# Thermal grating in a membrane: from diffusion to damped waves

## Problem

A membrane at uniform base temperature $T_0$ is given a sinusoidal temperature grating at $t=0$. Heat flux responds to the temperature gradient with a relaxation time. Find how the grating decays, for which wavevectors it oscillates, and how the diffusive law emerges at long period. Evaluate the result for a model silicon membrane.

**Premises**

1. The temperature is $T_0+\theta(x,t)$. Both $\theta$ and the heat flux $q(x,t)$ along $x$ are uniform across the thickness and along the grating lines. No heat leaves through the surfaces, and no source acts for $t>0$.
2. Energy is conserved, with volumetric heat capacity $C$:
$$C\,\partial_t\theta=-\partial_x q. \tag{1}$$
3. The flux obeys the Cattaneo law, with conductivity $\kappa$ and relaxation time $\tau$:
$$\tau\,\partial_t q+q=-\kappa\,\partial_x\theta. \tag{2}$$
4. $C$, $\kappa$ and $\tau$ are positive constants.
5. At $t=0$ the grating is $\theta=A_0\cos kx$ with $A_0>0$ and real $k>0$, and the flux is zero. Part (f) relaxes the condition on the flux.

**Conventions.** The grating period is $\Lambda=2\pi/k$. The diffusivity is $\alpha=\kappa/C$, and $c=\sqrt{\alpha/\tau}$ is a speed. Plane waves are written $e^{i(kx-\omega t)}$, so a negative imaginary part of $\omega$ means decay in time.

## Solution

### (a) The telegrapher equation

Differentiate (1) with respect to $t$ and (2) with respect to $x$:
$$C\,\partial_t^2\theta=-\partial_t\partial_x q,\qquad \tau\,\partial_x\partial_t q+\partial_x q=-\kappa\,\partial_x^2\theta .$$
For smooth fields the mixed derivatives are equal. Replace $\partial_x\partial_t q$ by $-C\,\partial_t^2\theta$ and $\partial_x q$ by $-C\,\partial_t\theta$, then divide by $-C$:
$$\tau\,\partial_t^2\theta+\partial_t\theta=\alpha\,\partial_x^2\theta. \tag{3}$$
Setting $\tau=0$ in (3) gives Fourier's diffusion equation.

### (b) Dispersion relation and crossover wavevector

Insert $\theta\propto e^{i(kx-\omega t)}$ into (3). Each time derivative gives a factor $-i\omega$ and each space derivative a factor $ik$, so
$$-\tau\omega^2-i\omega=-\alpha k^2 .$$
Divide by $-\tau$ and use $c^2=\alpha/\tau$:
$$\omega^2+\frac{i\omega}{\tau}=c^2k^2 .$$
Complete the square. Since $\left(\omega+\frac{i}{2\tau}\right)^2=\omega^2+\frac{i\omega}{\tau}-\frac{1}{4\tau^2}$,
$$\omega=-\frac{i}{2\tau}\pm\sqrt{c^2k^2-\frac{1}{4\tau^2}}. \tag{4}$$
The radicand vanishes at $ck=1/(2\tau)$. Because $c\tau=\sqrt{\alpha\tau}$, this is the wavevector
$$k_c=\frac{1}{2\sqrt{\alpha\tau}},\qquad \Lambda_c=\frac{2\pi}{k_c}=4\pi\sqrt{\alpha\tau}. \tag{5}$$
For $k>k_c$ the frequencies have real parts $\pm\Omega$, with
$$\Omega=\sqrt{c^2k^2-\frac{1}{4\tau^2}}=c\sqrt{k^2-k_c^2}.$$
For $k<k_c$ both frequencies are imaginary, $\omega=-i\Gamma_\pm$, with
$$\Gamma_\pm=\frac{1}{2\tau}\pm\sqrt{\frac{1}{4\tau^2}-c^2k^2},\qquad \Gamma_++\Gamma_-=\frac1\tau,\qquad \Gamma_+\Gamma_-=c^2k^2. \tag{6}$$
The sum and the product are positive, so both rates are positive and both modes decay.

### (c) Equation for the grating amplitude

Write
$$\theta=A(t)\cos kx,\qquad q=Q(t)\sin kx .$$
Equations (1) and (2) then become
$$C\dot A=-kQ,\qquad \tau\dot Q+Q=\kappa kA. \tag{7}$$
Substitute $Q=-C\dot A/k$ in the second equation and multiply by $-k/C$:
$$\tau\ddot A+\dot A+\alpha k^2A=0. \tag{8}$$
Zero initial flux means $Q(0)=0$, and (7) turns this into $\dot A(0)=0$. Together with $A(0)=A_0$ it fixes one solution of the linear equation (8).

### (d) Short periods, $k>k_c$: damped oscillation

By (4), the general real solution is
$$A=e^{-t/2\tau}\left(a\cos\Omega t+b\sin\Omega t\right).$$
The initial amplitude gives $a=A_0$. The initial slope is $-a/(2\tau)+\Omega b=0$, so $b=A_0/(2\Omega\tau)$. Hence
$$A(t)=A_0e^{-t/2\tau}\left[\cos\Omega t+\frac{\sin\Omega t}{2\Omega\tau}\right]. \tag{9}$$

**Envelope.** Define an angle $\varphi$ between $0$ and $\pi/2$ by $\tan\varphi=1/(2\Omega\tau)$. Since $\Omega^2+1/(4\tau^2)=c^2k^2$, it follows that $\cos\varphi=\Omega/(ck)$ and $\sin\varphi=1/(2\tau ck)$. The bracket in (9) is therefore a single cosine:
$$A(t)=A_0\,\frac{ck}{\Omega}\,e^{-t/2\tau}\cos(\Omega t-\varphi). \tag{10}$$
The envelope decays as $e^{-t/2\tau}$, at a rate independent of $k$.

**Sign changes.** The cosine in (10) vanishes at
$$t_n=\frac{\varphi+(n-\tfrac12)\pi}{\Omega},\qquad n=1,2,3,\dots \tag{11}$$
Each is a simple zero, so the amplitude changes sign at each $t_n$. After an odd number of such changes the initially hot stripes are colder than $T_0$, and the initially cold stripes are hotter.

**Extrema.** Differentiate (9). The cosine terms cancel, and the sine terms combine to
$$\dot A=-A_0\,\frac{c^2k^2}{\Omega}\,e^{-t/2\tau}\sin\Omega t .$$
The extrema lie at $\Omega t=m\pi$, with $m=0,1,2,\dots$, where
$$A=(-1)^mA_0\,e^{-m\pi/(2\Omega\tau)}. \tag{12}$$
The first inverted maximum of the grating occurs at $t=\pi/\Omega$.

**Wave picture.** The identity
$$\cos kx\cos(\Omega t-\varphi)=\tfrac12\cos(kx-\Omega t+\varphi)+\tfrac12\cos(kx+\Omega t-\varphi)$$
splits the grating into two damped waves travelling in opposite directions. Their phase speed is $\Omega/k=c\sqrt{1-k_c^2/k^2}$, which is below $c$ and tends to $c$ for $k\to\infty$.

### (e) Long periods, $k\le k_c$: decay without sign change

For $k<k_c$ write $A=a e^{-\Gamma_-t}+b e^{-\Gamma_+t}$. The conditions $a+b=A_0$ and $\Gamma_-a+\Gamma_+b=0$ give
$$A(t)=A_0\,\frac{\Gamma_+e^{-\Gamma_-t}-\Gamma_-e^{-\Gamma_+t}}{\Gamma_+-\Gamma_-}. \tag{13}$$
Since $\Gamma_+>\Gamma_->0$, the first term in the numerator has the larger prefactor and, for $t>0$, the larger exponential. Thus $A(t)>0$ at all times. The derivative,
$$\dot A=-A_0\,\frac{\Gamma_+\Gamma_-}{\Gamma_+-\Gamma_-}\left(e^{-\Gamma_-t}-e^{-\Gamma_+t}\right),$$
is negative for $t>0$, so the decay is monotonic.

At $k=k_c$ the two roots coincide. The solution of (8) with the same initial data is
$$A(t)=A_0\left(1+\frac{t}{2\tau}\right)e^{-t/2\tau}, \tag{14}$$
which is also positive. For a grating that starts with zero flux, sign changes therefore occur if and only if $k>k_c$, or equivalently $\Lambda<\Lambda_c$.

### (f) What an initial flux changes

Let $Q(0)=Q_0$, so that $\dot A(0)=-kQ_0/C\equiv B$. For $k<k_c$ the two initial conditions now give
$$A(t)=\frac{(\Gamma_+A_0+B)\,e^{-\Gamma_-t}-(\Gamma_-A_0+B)\,e^{-\Gamma_+t}}{\Gamma_+-\Gamma_-}.$$
If $\Gamma_+A_0+B=0$, one exponential remains and there is no zero. Otherwise a zero requires
$$e^{(\Gamma_+-\Gamma_-)t}=\frac{\Gamma_-A_0+B}{\Gamma_+A_0+B}.$$
At $t>0$ the left side exceeds 1. The numerator on the right is smaller than the denominator, so the ratio exceeds 1 exactly when the denominator is negative. The condition is $B<-\Gamma_+A_0$, or
$$Q_0>\frac{C\,\Gamma_+A_0}{k}. \tag{15}$$
The left side increases monotonically with $t$, so there is then one sign change and no more.

At $k=k_c$ the solution is $A=[A_0+(B+A_0/2\tau)t]\,e^{-t/2\tau}$. It has one zero at $t>0$ if $B<-A_0/(2\tau)$, which is condition (15) with $\Gamma_+=1/(2\tau)$.

Repeated oscillation thus requires $k>k_c$ for any initial flux. The stronger statement, that there is no sign change at all for $k\le k_c$, holds when (15) is not met, and in particular for zero initial flux.

### (g) The diffusive limit

Multiply and divide $\Gamma_-$ in (6) by $1+\sqrt{1-4\alpha\tau k^2}$, using $c^2\tau^2=\alpha\tau$:
$$\Gamma_-=\frac{1-\sqrt{1-4\alpha\tau k^2}}{2\tau}=\frac{2\alpha k^2}{1+\sqrt{1-4\alpha\tau k^2}}. \tag{16}$$
For $0<k<k_c$ the square root lies between 0 and 1, hence
$$\alpha k^2<\Gamma_-<2\alpha k^2 .$$
Expansion of the square root for small $\alpha\tau k^2$ gives
$$\Gamma_-=\alpha k^2\left[1+\alpha\tau k^2+O\!\left((\alpha\tau k^2)^2\right)\right],\qquad \Gamma_+=\frac1\tau-\Gamma_-\to\frac1\tau. \tag{17}$$
The slow rate tends to the Fourier rate $\alpha k^2$, while the fast rate tends to $1/\tau$.

The amplitudes in (13) show which mode survives. The fast mode has relative weight $-\Gamma_-/(\Gamma_+-\Gamma_-)$, which vanishes as $k\to0$, and the weight of the slow mode tends to 1. At a fixed value of the scaled time $\alpha k^2t$, equation (13) therefore tends to
$$A(t)\to A_0e^{-\alpha k^2t},$$
the solution of Fourier's equation for the same grating.

### (h) Check by the time integral

Integrate (8) from $t=0$ to infinity. Both $A$ and $\dot A$ vanish at late times, and $\dot A(0)=0$, so
$$-A_0+\alpha k^2\int_0^\infty A\,dt=0,\qquad \int_0^\infty A\,dt=\frac{A_0}{\alpha k^2}. \tag{18}$$
The integral does not depend on $\tau$. Solutions (9), (13) and (14) must all satisfy it, which tests their coefficients.

### (i) Numerical illustration: a model silicon membrane

The base temperature is 300 K. The model membrane is assigned the compiled conductivity of bulk silicon, $\kappa=$ 130 W/(m K) (Ioffe Institute, temperature not stated). Its use for the membrane at the base temperature is an assumption. Two further parameters are assumed: a heat capacity $C=$ 1.6 J/(cm³ K) and a relaxation time $\tau=$ 10 ps. The results below belong to this model.

**Crossover.** The diffusivity is $\alpha=\kappa/C=$ 0.8125 cm²/s, and the speed is $c=\sqrt{\alpha/\tau}=$ 2850 m/s. Equation (5) gives
$$\Lambda_c=4\pi\sqrt{\alpha\tau},$$
which is 358 nm. Two gratings with zero initial flux, one on each side of this period, show the two regimes.

**Micron grating, $\Lambda=$ 1000 nm.** This period exceeds $\Lambda_c$, so the grating decays without changing sign.

- Equation (6) gives a slow decay time $1/\Gamma_-=$ 301 ps.
- The Fourier value is $1/(\alpha k^2)=$ 312 ps. The slow mode decays faster than this, as the bound in (g) requires.
- The fast mode has decay time $1/\Gamma_+=$ 10.3 ps and relative weight −0.0355.

**Submicron grating, $\Lambda=$ 200 nm.** This period is below $\Lambda_c$, so the grating oscillates.

- The angular frequency is $\Omega=$ 0.0743 rad/ps, and the envelope time is $2\tau=$ 20.0 ps.
- By (11), the first sign change comes at $t_1=$ 29.1 ps.
- By (12), the inverted grating is strongest at $\pi/\Omega=$ 42.3 ps, where $A/A_0=$ −0.121.
- Fourier's equation gives $A/A_0=$ 0.0337 at the same instant, with the opposite sign.

How does the decay of a grating depart from Fourier's law as its period shrinks? The amplitude is plotted against the scaled time $\alpha k^2t$, in which Fourier's law is the same curve for every period, with zero initial flux, $\alpha=$ 0.8125 cm²/s and $\tau=$ 10 ps held fixed. The 1000 nm grating stays close to the Fourier curve, the grating at $\Lambda_c$ departs further but remains positive, and the 200 nm grating changes sign.

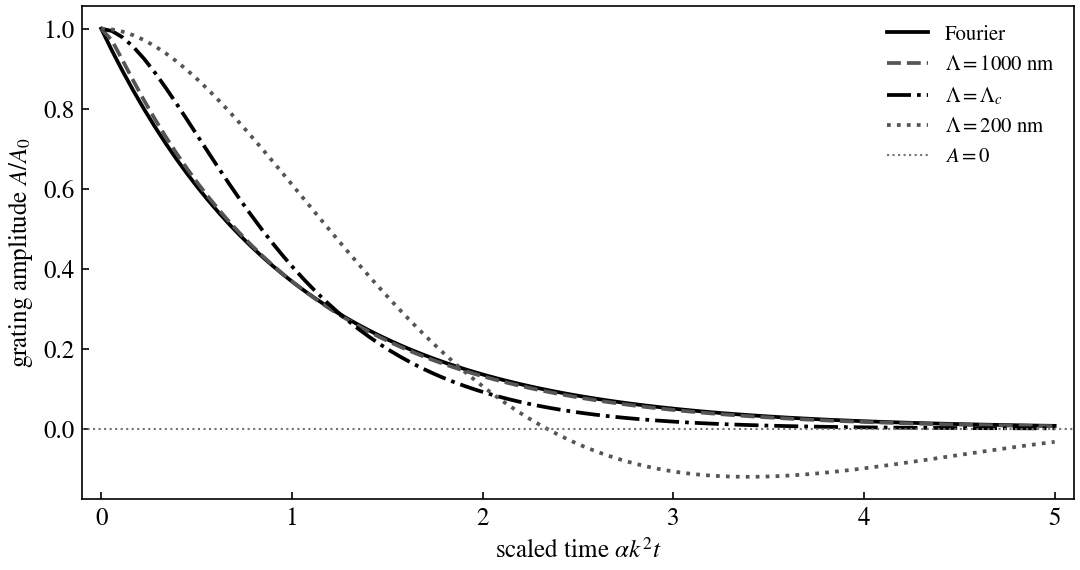

**Answer.** With zero initial flux, the grating changes sign if and only if $k>1/(2\sqrt{\alpha\tau})$, and its envelope then decays as $e^{-t/2\tau}$. As $k\to0$ its decay rate tends to $\alpha k^2$. In the model membrane the 1000 nm grating decays monotonically and the 200 nm grating oscillates.